\section*{The linear bra behind the CCD response densities}

The response densities of coupled-cluster doubles (CCD) rest on a left state that is linear in the Lagrange multipliers. That is the assumption I drop here. The orbitals stay fixed, and the cluster operator stays restricted to double excitations.

Let $|0\rangle$ be a determinant of $N$ electrons in real orthonormal spin orbitals. The labels $i,j,k$ are occupied, $a,b,c,d$ virtual, and $p,q,r,s$ either. With amplitudes antisymmetric in each pair of indices, I write
\begin{equation}
T=\frac14\sum_{ijab}t_{ij}^{ab}\,a^\dagger b^\dagger j\,i,\qquad
\Lambda=\frac14\sum_{ijab}\lambda^{ij}_{ab}\,i^\dagger j^\dagger b\,a,
\end{equation}
and $\bar O=e^{-T}Oe^{T}$ for any operator $O$. The CCD Lagrangian is
\begin{equation}
\mathcal L_0=\langle0|(1+\Lambda)\bar H|0\rangle .
\label{eq:L0}
\end{equation}
Stationarity in $\lambda$ gives the amplitude equations, stationarity in $t$ gives linear equations for $\lambda$, and the stationary value is the energy $E$.

\subsection*{Where the assumption enters}

Under $H\to H+\epsilon O$, stationarity removes the derivatives of the amplitudes, so $dE/d\epsilon=\langle O\rangle=\langle0|(1+\Lambda)\bar O|0\rangle$. I define $\gamma_{pq}=\langle p^\dagger q\rangle$ and $\Gamma_{pqrs}=\langle p^\dagger q^\dagger s\,r\rangle$. Since $\mathcal L_0$ is linear in $H$,
\begin{equation}
E=\sum_{pq}h_{pq}\gamma_{pq}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,\Gamma_{pqrs},
\label{eq:energy}
\end{equation}
with $h_{pq}$ the one-electron and $\langle pq\|rs\rangle$ the antisymmetrised two-electron integrals. The commutators I need are
\begin{equation}
[a^\dagger b,T]=\frac12\sum_{ijc}t_{ij}^{bc}\,a^\dagger c^\dagger j\,i,\qquad
[i^\dagger j,T]=-\frac12\sum_{kab}t_{ik}^{ab}\,a^\dagger b^\dagger k\,j,
\label{eq:comm}
\end{equation}
and $[a^\dagger b^\dagger j\,i,T]=0$. The right-hand sides are pure excitations and commute with $T$, so the commutator series for $\bar O$ ends there. Using $\langle0|\Lambda\,a^\dagger b^\dagger j\,i|0\rangle=\lambda^{ij}_{ab}$, I obtain
\begin{equation}
\gamma_{ab}=\frac12\sum_{ijc}\lambda^{ij}_{ac}t_{ij}^{bc},\qquad
\gamma_{ij}=\delta_{ij}-\frac12\sum_{kab}t_{ik}^{ab}\lambda^{jk}_{ab},\qquad
\Gamma_{abij}=\lambda^{ij}_{ab}.
\label{eq:dens}
\end{equation}
The blocks $\gamma_{ia}$ and $\gamma_{ai}$ vanish, because their operators change the excitation level by one while bra and ket contain even levels. The two sums cancel in the trace, which is therefore $N$. Since $t$ and $\lambda$ are different arrays, $\gamma_{ab}$ and $\gamma_{ba}$ are different sums and $\gamma_{aa}$ is not a sum of squares. The derivation thus supplies neither Hermiticity nor occupations confined between 0 and 1.

The linear bra entered twice. It discarded everything in $\bar O|0\rangle$ above the doubles. It also made the equations for $t$ independent of $\lambda$, so that they place no condition on the quadruple part of $\bar H|0\rangle$.

To see what is missing, take two noninteracting fragments with $T=T_1+T_2$. The ket factorises, but the product of the fragment bras contains $\Lambda_1\Lambda_2$, which $1+\Lambda$ lacks. For double excitations $O_1$ and $O_2$ on the two fragments, the linear bra gives $\langle O_1O_2\rangle=0$, whereas $\langle O_1\rangle\langle O_2\rangle$ is a product of two multipliers. The bra $\langle0|e^{\Lambda}$ does factorise, so I take it as the replacement.

\subsection*{The first correction}

I connect the linear bra at $\eta=0$ to the exponential bra at $\eta=1$ by
\begin{equation}
\mathcal L_\eta=\langle0|\Big(1+\frac{e^{\eta\Lambda}-1}{\eta}\Big)\bar H|0\rangle
=\mathcal L_0+\eta Q+O(\eta^2),\qquad
Q=\frac12\langle0|\Lambda^2\bar H|0\rangle .
\label{eq:Leta}
\end{equation}
The new term $Q$ contracts the quadruple part of $\bar H|0\rangle$ with a product of two multipliers. I collect the independent amplitudes into vectors with index $\mu$ and define, at the CCD solution,
\begin{equation}
M_{\mu\nu}=\frac{\partial^2\mathcal L_0}{\partial\lambda_\mu\,\partial t_\nu},\qquad
W_{\mu\nu}=\frac{\partial^2\mathcal L_0}{\partial t_\mu\,\partial t_\nu}.
\end{equation}
The second derivative of $\mathcal L_0$ in $\lambda$ is zero. I require $M$ to be nonsingular; the whole Hessian is then nonsingular, and the implicit function theorem gives a smooth branch of stationary points near $\eta=0$. A dot denotes $d/d\eta$ on this branch at $\eta=0$. Differentiating the two stationarity conditions gives $M\dot t+\partial_\lambda Q=0$ and $M^{\mathsf T}\dot\lambda+W\dot t+\partial_tQ=0$, hence
\begin{equation}
\dot t=-M^{-1}\partial_\lambda Q,\qquad
\dot\lambda=-(M^{\mathsf T})^{-1}\big(\partial_tQ+W\dot t\big).
\label{eq:shift}
\end{equation}
These shifts drop out of the energy at first order because $\mathcal L_0$ is stationary. Thus $\dot E=Q$, evaluated with the CCD amplitudes.

An expectation value changes through the shifts and through the explicit term $\frac12\eta\langle0|\Lambda^2\bar O|0\rangle$, which needs a quadruple excitation in $\bar O|0\rangle$. By Eq.~\eqref{eq:comm}, the three operators of Eq.~\eqref{eq:dens} reach no higher than doubles. Their explicit terms vanish, as do those with higher powers of $\Lambda$, so Eq.~\eqref{eq:dens} keeps its form for every $\eta$. The first correction is therefore
\begin{equation}
\begin{aligned}
\dot\gamma_{ab}&=\frac12\sum_{ijc}\big(\dot\lambda^{ij}_{ac}t_{ij}^{bc}+\lambda^{ij}_{ac}\dot t_{ij}^{bc}\big),\\
\dot\gamma_{ij}&=-\frac12\sum_{kab}\big(\dot t_{ik}^{ab}\lambda^{jk}_{ab}+t_{ik}^{ab}\dot\lambda^{jk}_{ab}\big),\qquad
\dot\Gamma_{abij}=\dot\lambda^{ij}_{ab}.
\end{aligned}
\label{eq:corr}
\end{equation}
The trace of $\dot\gamma$ is zero, so the electron number is preserved. Other blocks of $\Gamma$ do acquire explicit terms: the double commutator of $a^\dagger b^\dagger d\,c$ with $T$, for instance, is a quadruple excitation. With those terms included, Eq.~\eqref{eq:energy} continues to hold, since $\mathcal L_\eta$ is linear in $H$.

\subsection*{A model of the stretched triple bond}

I represent N$_2$ by six electrons in three equivalent bonds $m=1,2,3$. Each bond has one orbital on atom A and one on atom B, and all six orbitals are orthonormal. With hopping $\beta$, repulsion $U$ within an orbital and Hund coupling $J$ within an atom,
\begin{equation}
\begin{aligned}
H={}&-\beta\sum_{m\sigma}\big(c^\dagger_{m\mathrm A\sigma}c_{m\mathrm B\sigma}+\mathrm{h.c.}\big)
+U\sum_{m,\,C=\mathrm A,\mathrm B}n_{mC\uparrow}n_{mC\downarrow}\\
&-2J\sum_{m<m'}\sum_{C=\mathrm A,\mathrm B}\mathbf S_{mC}\cdot\mathbf S_{m'C},
\end{aligned}
\end{equation}
where spins are in units of $\hbar$. I use the assumed values $U=8$ eV and $J=0.5$ eV. Twice the bond length is represented by an assumed $\beta=1$ eV, and the unstretched bond by an assumed $\beta=4$ eV. All numbers below belong to this model.

The reference fills the bonding orbitals $g_m=(c_{m\mathrm A}+c_{m\mathrm B})/\sqrt2$ and leaves the antibonding orbitals $u_m=(c_{m\mathrm A}-c_{m\mathrm B})/\sqrt2$ empty. With $\kappa=U/2$ its energy is $E_0=3\kappa-6\beta$. Using the Pauli matrices $\boldsymbol\sigma$, I define
\begin{equation}
\begin{aligned}
P_m&=u^\dagger_{m\uparrow}u^\dagger_{m\downarrow}g_{m\downarrow}g_{m\uparrow},&
\mathbf X_m&=\frac1{\sqrt2}\sum_{\sigma\sigma'}u^\dagger_{m\sigma}\boldsymbol\sigma_{\sigma\sigma'}g_{m\sigma'},\\
P&=\sum_mP_m,& D&=\sum_{m<m'}\mathbf X_m\cdot\mathbf X_{m'} .
\end{aligned}
\end{equation}
Thus $P$ promotes a pair within one bond, and $D$ excites two bonds to triplets coupled to a singlet. From $X_m^\alpha X_m^{\alpha'}=-\delta_{\alpha\alpha'}P_m$ and $\mathbf X_mP_m=0$ follow $D^2=\frac32P^2-2PD$ and $P^2D=0$. The states generated from the reference are
\begin{equation}
|0\rangle,\quad P|0\rangle,\quad D|0\rangle,\quad \tfrac12P^2|0\rangle,\quad PD|0\rangle,\quad \tfrac16P^3|0\rangle .
\end{equation}
They are orthogonal, with squared norms $1,3,9,3,9,1$.

Within one bond, $u^2$ lies $4\beta$ above $g^2$ and is coupled to it by $\kappa$, while the triplet lies $2\beta-\kappa$ above $g^2$. The Hund term equals $-J\sum_{m<m'}(\mathbf S_m\cdot\mathbf S_{m'}+\mathbf Y_m\cdot\mathbf Y_{m'})$, where $\mathbf S_m$ is the total spin of a bond and $\mathbf Y_m=\mathbf S_{m\mathrm A}-\mathbf S_{m\mathrm B}=(\mathbf X_m+\mathbf X_m^\dagger)/\sqrt2$. These rules map the six states into their own span. Writing the image of each state as a column,
\begin{equation}
H-E_0=\begin{pmatrix}
0&3\kappa&-\frac92J&0&0&0\\
\kappa&4\beta&3J&2\kappa&-\frac32J&0\\
-\frac12J&J&4\beta-2\kappa+J&-\frac12J&\kappa+J&0\\
0&2\kappa&-\frac32J&8\beta&3J&\kappa\\
0&-\frac12J&\kappa+J&J&8\beta-2\kappa+J&-\frac12J\\
0&0&0&3\kappa&-\frac92J&12\beta
\end{pmatrix}.
\label{eq:H}
\end{equation}
At $\beta=0$ the lowest eigenvalue of $H$ in this space is $-3J$, the energy of two separate atoms of spin $3/2$. The lowest eigenstate of this matrix is my standard of comparison.

I set $T=xP+yD$ and $\Lambda=vP^\dagger+wD^\dagger$. The first five components of $(\bar H-E_0)|0\rangle$ are then
\begin{equation}
\begin{aligned}
E_c&=3\kappa x-\tfrac92Jy,\\
r_1&=\kappa+4\beta x-\kappa x^2+3J(1+x)y+3\big(\kappa+\tfrac12J\big)y^2,\\
r_2&=-\tfrac12J(1-x)^2+\big[4\beta+(J-2\kappa)(1+x)\big]y+\big(\tfrac{11}4J-\kappa\big)y^2,\\
r_3&=6\kappa y^2-\tfrac32Jy\big(4x+4y+4xy+y^2\big),\\
r_4&=-\kappa y^2(2+5y)+Jy\big(2x-2x^2-\tfrac12y-\tfrac32xy+y^2\big).
\end{aligned}
\end{equation}
Here $r_1,r_2$ are the doubles residuals and $r_3,r_4$ the quadruple residuals. Inserting the norms,
\begin{equation}
\mathcal L_0=E_0+E_c+3vr_1+9wr_2,\qquad
Q=3\big(v^2+\tfrac32w^2\big)r_3+9\big(vw-w^2\big)r_4 .
\label{eq:model}
\end{equation}
For $J=0$, the equation $r_2=0$ is solved by $y=0$, and $r_3,r_4$ are of order $y^2$. Then $Q$ and its gradient vanish, and with them the correction~\eqref{eq:corr}. In this model the correction comes from the coupling between bonds.

By Eq.~\eqref{eq:dens}, $\sum_a\gamma_{aa}=2\langle0|\Lambda T|0\rangle$, shared equally among six antibonding spin orbitals. The occupation $n$ of each, its correction, and the pair element of $\Gamma$ are
\begin{equation}
n=vx+3wy,\qquad
\dot n=\dot vx+v\dot x+3(\dot wy+w\dot y),\qquad
\langle P_m\rangle=v .
\end{equation}
Each bonding spin orbital holds $1-n$. The hopping term then gives $dE/d\beta=12n-6$, and consequently $\dot n=\frac1{12}\,dQ/d\beta$ along the CCD solution. A central difference of $Q$ at the stretched geometry reproduces the $\dot n$ obtained from Eq.~\eqref{eq:shift}.

The same derivative bounds the occupation in the lowest eigenstate. Its energy is a minimum of functions linear in $\beta$, hence concave. It is also even in $\beta$, because reversing the sign of the B orbitals reverses $\beta$ and preserves the six-state space. The slope therefore cannot be positive for $\beta>0$, and $n\le\frac12$.

\subsection*{Size of the correction}

For $y\ge0$, the equation $r_1=0$ has one negative root $x$. I insert it into $r_2=0$ and take the root with $0<y<1$. At twice the bond length this gives $x=-0.887$ and $y=0.453$, with multipliers $v=-0.0330$ and $w=0.490$.

In the table, ``first order'' is the CCD value plus its $\eta$ derivative, that is, the tangent extrapolated to $\eta=1$. ``Quadratic bra'' is a stationary point of $\mathcal L_0+Q$ in all four variables, found by Newton iteration, starting from the first-order amplitudes for the unstretched bond and from $(x,y,v,w)=(-0.55,0.2,-0.4,0.125)$ at twice the bond length. ``Diagonalisation'' is the lowest eigenstate of Eq.~\eqref{eq:H}.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $E-E_0$ (eV) & $n$ & $\langle P_m\rangle$\\
\hline
\multicolumn{4}{l}{Unstretched, $\beta=4$ eV}\\
CCD & $-2.9585$ & $0.0584$ & $-0.2248$\\
First order & $-2.9470$ & $0.0572$ & $-0.2243$\\
Quadratic bra & $-2.9475$ & $0.0573$ & $-0.2244$\\
Diagonalisation & $-2.9479$ & $0.0573$ & $-0.2244$\\
\hline
\multicolumn{4}{l}{Twice the bond length, $\beta=1$ eV}\\
CCD & $-11.667$ & $0.696$ & $-0.033$\\
First order & $4.371$ & $-0.448$ & $-1.281$\\
Quadratic bra & $-8.130$ & $0.297$ & $-0.403$\\
Diagonalisation & $-8.431$ & $0.339$ & $-0.352$\\
\hline
\end{tabular}
\end{center}

For the unstretched bond, $Q=0.0115$ eV and $\dot n=-0.00123$. The changes needed to reach the diagonalisation are $0.0106$ eV and $-0.00108$. The first correction matches each to within a quarter of its size.

At twice the bond length, the CCD energy lies $3.24$ eV below the lowest eigenvalue. Its occupation $n=0.696$ violates the bound $n\le\frac12$, placing more electrons in the antibonding orbitals than in the bonding ones. On stretching, $y$ has grown from $0.0377$ to $0.453$, and the quadruple residual $r_3$ from $0.0578$ eV to $6.00$ eV. The first correction is now
\begin{equation}
Q=16.0\ \mathrm{eV},\qquad \dot n=-1.14,\qquad \dot v=-1.25.
\end{equation}
All three have the sign needed to approach the diagonalisation, and all three overshoot it. The energy correction is $5.0$ times the CCD error. The extrapolated occupation is negative, although the trace remains six. The linearised amplitude $y+\eta\dot y$ passes through zero already at $\eta=0.25$, so the shifts are not small over the interval from 0 to 1.

Making $\mathcal L_0+Q$ stationary keeps the same new term without linearising the shifts. The stationary point in the table has $x=-0.549$, $y=0.202$, $v=-0.403$ and $w=0.125$. Its energy lies $0.30$ eV above the lowest eigenvalue, an error less than a fifth of that of CCD. Its occupation is back between 0 and $\frac12$, and both density elements are closer to the diagonalisation than their CCD values.

The CCD occupation climbs through the bound $n=\frac12$ as the bond is stretched, while that of the lowest eigenstate stays below it. The figure follows $n$ against $\beta$ at fixed $U=8$ eV and $J=0.5$ eV: the first-order value lies close to the diagonalisation at large $\beta$, but overshoots to negative occupations at small $\beta$. The two points are the quadratic-bra values from the table, which lie near the diagonalisation at both $\beta=4$ eV and $\beta=1$ eV.

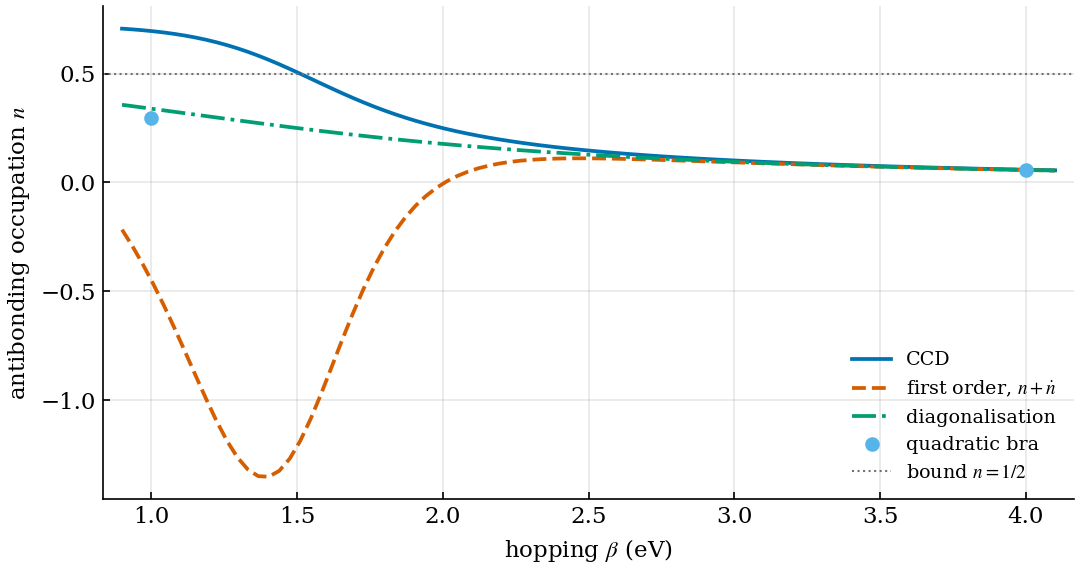

With fixed orbitals, doubles in $T$ and $\Lambda$, and the assumed three-bond model, the quadratic term in the bra thus changes the antibonding occupation at twice the bond length by $-0.40$ per spin orbital, more than half of its CCD value. The formulas~\eqref{eq:dens} are unchanged, and the whole of this change comes from the amplitudes inserted in them.